# Scalar particles in a uniform electric field: limits and scaling

**Problem.** A scalar particle of mass $m$ and charge $q$ moves in a prescribed, uniform, static electric field $F$ along $z$, with $qF>0$, and has no other interaction. Find

- (a) the reflection and transmission coefficients,
- (b) the vacuum decay rate per volume,
- (c) its dimensionless form,
- (d) its weak- and strong-field limits with leading corrections,
- (e) the crossovers,
- (f) the values for a spinless electron at 0.1 of the critical field.

**Conventions.** $\hbar=c=1$ in (a) and (b). Modes vary as $e^{-iEt+i\mathbf p_\perp\cdot\mathbf r_\perp}$, the potential energy is $-qFz$, and $M^2=m^2+p_\perp^2$. The decay rate $w$ is defined by the probability $e^{-wVt}$ that a volume $V$ still holds no pairs after a time $t$.

## (a) Reflection and transmission

With $\xi=\sqrt{qF}\,(z+E/qF)$ and $\lambda=M^2/qF$, the Klein-Gordon equation becomes
$$\phi''+(\xi^2-\lambda)\phi=0 .$$

The kinetic energy is $E+qFz=\sqrt{qF}\,\xi$. The group velocity is momentum divided by kinetic energy, so at $\xi<0$ a wave of positive momentum travels to the left. For a particle incident from the right, the wave on the far left must therefore have positive momentum. The solution with this property is
$$\phi=D_\nu(-\sqrt2\,e^{i\pi/4}\xi),\qquad \nu=-\tfrac12+\tfrac{i\lambda}{2}.$$

The large-argument forms of $D_\nu$ give these values of $|\xi||\phi|^2$ for the separate waves, up to a common factor:

| Wave | Phase | Weight |
|---|---|---|
| left, transmitted | $e^{-i\xi^2/2}$ | $e^{-\pi\lambda/4}$ |
| right, incident | $e^{-i\xi^2/2}$ | $e^{3\pi\lambda/4}$ |
| right, reflected | $e^{+i\xi^2/2}$ | $2\cosh(\pi\lambda/2)\,e^{\pi\lambda/4}$ |

The last entry uses $|\Gamma(\tfrac12+\tfrac{i\lambda}2)|^2=\pi/\cosh(\pi\lambda/2)$. The transmitted charge current is opposite in sign to the incident one, so
$$R=1+e^{-\pi\lambda},\qquad T=-e^{-\pi\lambda},\qquad R+T=1 .$$

## (b) Vacuum decay rate

In the quantised field, the outgoing particle operator is $a_{\rm out}=r\,a_{\rm in}+\tau\,b_{\rm in}^\dagger$ with $|r|^2=R$ and $|\tau|^2=|T|$. The incoming vacuum thus contains on average $\bar n=|T|=e^{-\pi\lambda}$ outgoing pairs per mode. The probability of $k$ pairs is $\bar n^k/(1+\bar n)^{k+1}$, and that of none is $1/(1+\bar n)$.

Energies are spaced by $2\pi/t$. Centres $z=-E/qF$ within a length $L$ span an energy range $qFL$. This gives $qF/2\pi$ modes per length and time, for each transverse state. Hence
$$w=\frac{qF}{2\pi}\int\frac{d^2p_\perp}{(2\pi)^2}\ln(1+e^{-\pi M^2/qF})
=\frac{(qF)^2}{8\pi^3}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}e^{-n\pi m^2/qF},$$
where the logarithm was expanded and each Gaussian integrated.

The mean number of pairs created per volume and time has $\bar n$ in place of the logarithm. It equals the $n=1$ term alone.

## (c) Dimensional analysis

From $\hbar$, $c$, $m$ and $qF$ one dimensionless group can be formed:
$$f=\frac{F}{F_c}=\frac{\hbar qF}{m^2c^3},\qquad F_c=\frac{m^2c^3}{q\hbar}.$$

With the reduced Compton length $\ell=\hbar/mc$, a rate per volume has the unit $c/\ell^4$. Restoring units,
$$w=\frac{c}{\ell^4}\,\frac{f^2}{8\pi^3}\,S(y),\qquad y=\frac{\pi}{f},\qquad S(y)=\sum_{n\ge1}\frac{(-1)^{n+1}}{n^2}e^{-ny}.$$

The charge enters through $qF$. Transverse momentum adds a second group, $u=p_\perp/mc$, and $\lambda=(1+u^2)/f$.

## (d) Limits

**Weak field or large mass, $f\ll1$.** The first two terms of the series give
$$w=\frac{c}{\ell^4}\frac{f^2}{8\pi^3}e^{-\pi/f}\left[1-\tfrac14e^{-\pi/f}+\dots\right].$$

**Strong field or small mass, $f\gg1$.** Differentiating the series gives $S'(y)=-\ln(1+e^{-y})=-\ln2+\tfrac y2-\dots$, and $S(0)=\pi^2/12$. Integration yields $S=\tfrac{\pi^2}{12}-y\ln2+\tfrac{y^2}{4}-\dots$, so
$$w=\frac{c}{\ell^4}\frac{f^2}{96\pi}\left[1-\frac{12\ln2}{\pi f}+\frac{3}{f^2}+\dots\right].$$
The leading term is $(qF)^2/(96\pi\hbar^2c)$, which is independent of $m$.

The ratio of the full rate to the leading weak-field term falls only from 1 towards $\pi^2/12=$ 0.822, while its ratio to the leading strong-field term climbs from nearly zero towards 1. Both ratios are plotted against $f$, the only parameter on which they depend. The curves cross at $f=$ 16.1, and above this field the strong-field term is the closer approximation.

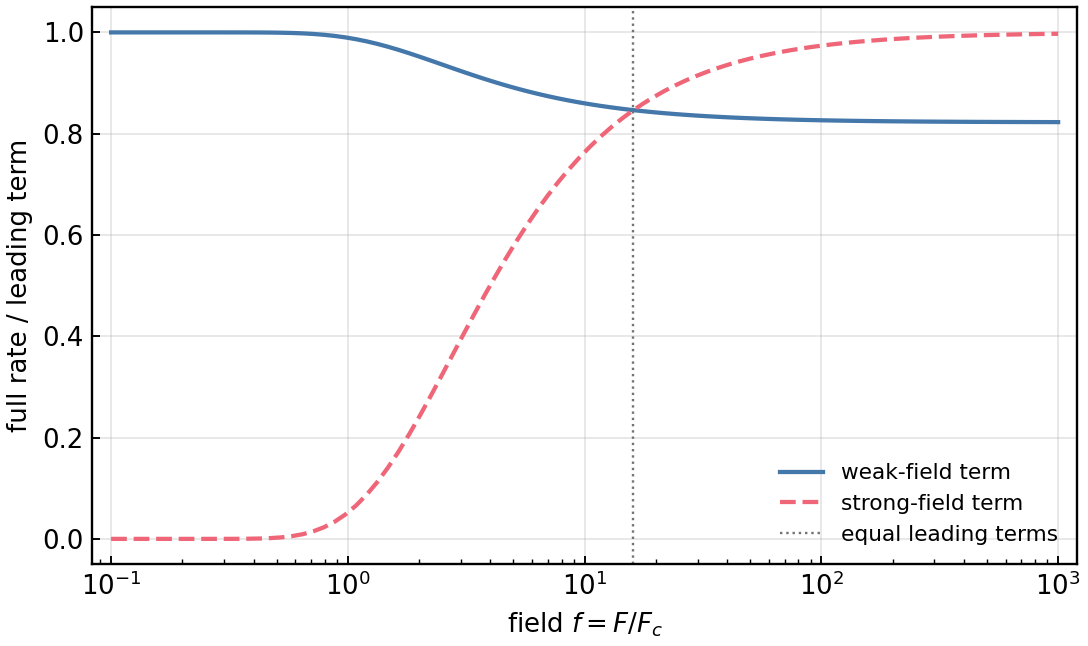

**Scattering coefficients.** For $\lambda\gg1$, $R\to1$ with the correction $e^{-\pi\lambda}$. For $\lambda\ll1$, $R=2-\pi\lambda+\dots$ and $T=-1+\pi\lambda-\dots$

**Transverse momentum.** Since $|T|=e^{-\pi/f}e^{-\pi u^2/f}$:

- For $u^2\ll f/\pi$, $|T|=e^{-\pi/f}(1-\pi u^2/f+\dots)$.
- For $u^2\gg f/\pi$, the Gaussian suppresses $|T|$, and $R\to1$.
- The mass factor $e^{-\pi/f}$ is the same at every $u$. Large $p_\perp$ therefore does not permit setting $m=0$ in $|T|$; that requires $f\gg\pi$.
- The created pairs have $\langle u^2\rangle=f/\pi$, hence $\langle p_\perp^2\rangle=\hbar qF/(\pi c)$, independent of $m$.

## (e) Crossovers

The logarithmic slope of the rate at fixed $m$ is
$$\frac{d\ln w}{d\ln f}=2+\sigma,\qquad \sigma=\frac{y\ln(1+e^{-y})}{S(y)} .$$
It tends to $2+\pi/f$ in weak fields and to $2+12\ln2/(\pi f)$ in strong ones. Define the crossover $f_\times$ by $\sigma=2$, where the exponential and the prefactor contribute equally.

This point is unique. The function $S''=1/(e^y+1)$ is log-concave, and tail integrals of log-concave functions are log-concave. So $-S'/S$ does not decrease with $y$, and it starts at the positive value $12\ln2/\pi^2$. Hence $\sigma=-yS'/S$ rises strictly from zero without bound. The root is $f_\times=$ 1.52.

Let $w_{\rm weak}$ and $w_{\rm strong}$ be the leading terms in (d):

| $f$ | $w/w_{\rm weak}$ | $w/w_{\rm strong}$ | slope |
|---|---|---|---|
| 0.1 | 1 | 2.76 × 10⁻¹⁴ | 33.4 |
| 1.52 | 0.970 | 0.150 | 4 |
| 10 | 0.860 | 0.764 | 2.27 |

The other crossovers are:

- In field at fixed mass: $F_\times=f_\times F_c$.
- In mass at fixed field: $m_\times=\sqrt{\hbar qF/(f_\times c^3)}$.
- In $|T|$ at $p_\perp=0$: $\pi\lambda=1$, or $f=\pi$.
- In transverse momentum: $p_\perp=mc\sqrt{f/\pi}$.

## (f) Spinless electron at 0.1 of the critical field

The model particle is a scalar with the mass and the magnitude of charge of the electron.

| Quantity | Value |
|---|---|
| critical field $F_c$ | 1.32 × 10¹⁸ V/m |
| applied field $F$ | 1.32 × 10¹⁷ V/m |
| $\lvert T\rvert=R-1$ at $p_\perp=0$ | 2.27 × 10⁻¹⁴ |
| forbidden width $2mc^2/(qF)$ | 7.72 pm |
| crossover momentum $p_\perp/mc$ | 0.178 |
| relative correction $\tfrac14e^{-\pi/f}$ | 5.68 × 10⁻¹⁵ |
| decay rate per volume $w$ | 1.23 × 10⁴⁰ m⁻³ s⁻¹ |
| $w$ in units of $c/\ell^4$ | 9.16 × 10⁻¹⁹ |

The forbidden width is the interval $|\xi|<\sqrt\lambda$ at $p_\perp=0$, expressed as a length.

The field lies below the crossover, with $F/F_\times=$ 0.0656. Raising $F$ by 1 % multiplies $w$ by 1.39, whereas the prefactor $f^2$ alone would give 1.02. The difference comes from the exponential.

**Final result:**
$$w=\frac{(qF)^2}{8\pi^3\hbar^2c}\sum_{n\ge1}\frac{(-1)^{n+1}}{n^2}e^{-n\pi F_c/F},$$
which equals 1.23 × 10⁴⁰ m⁻³ s⁻¹ for the stated model and field.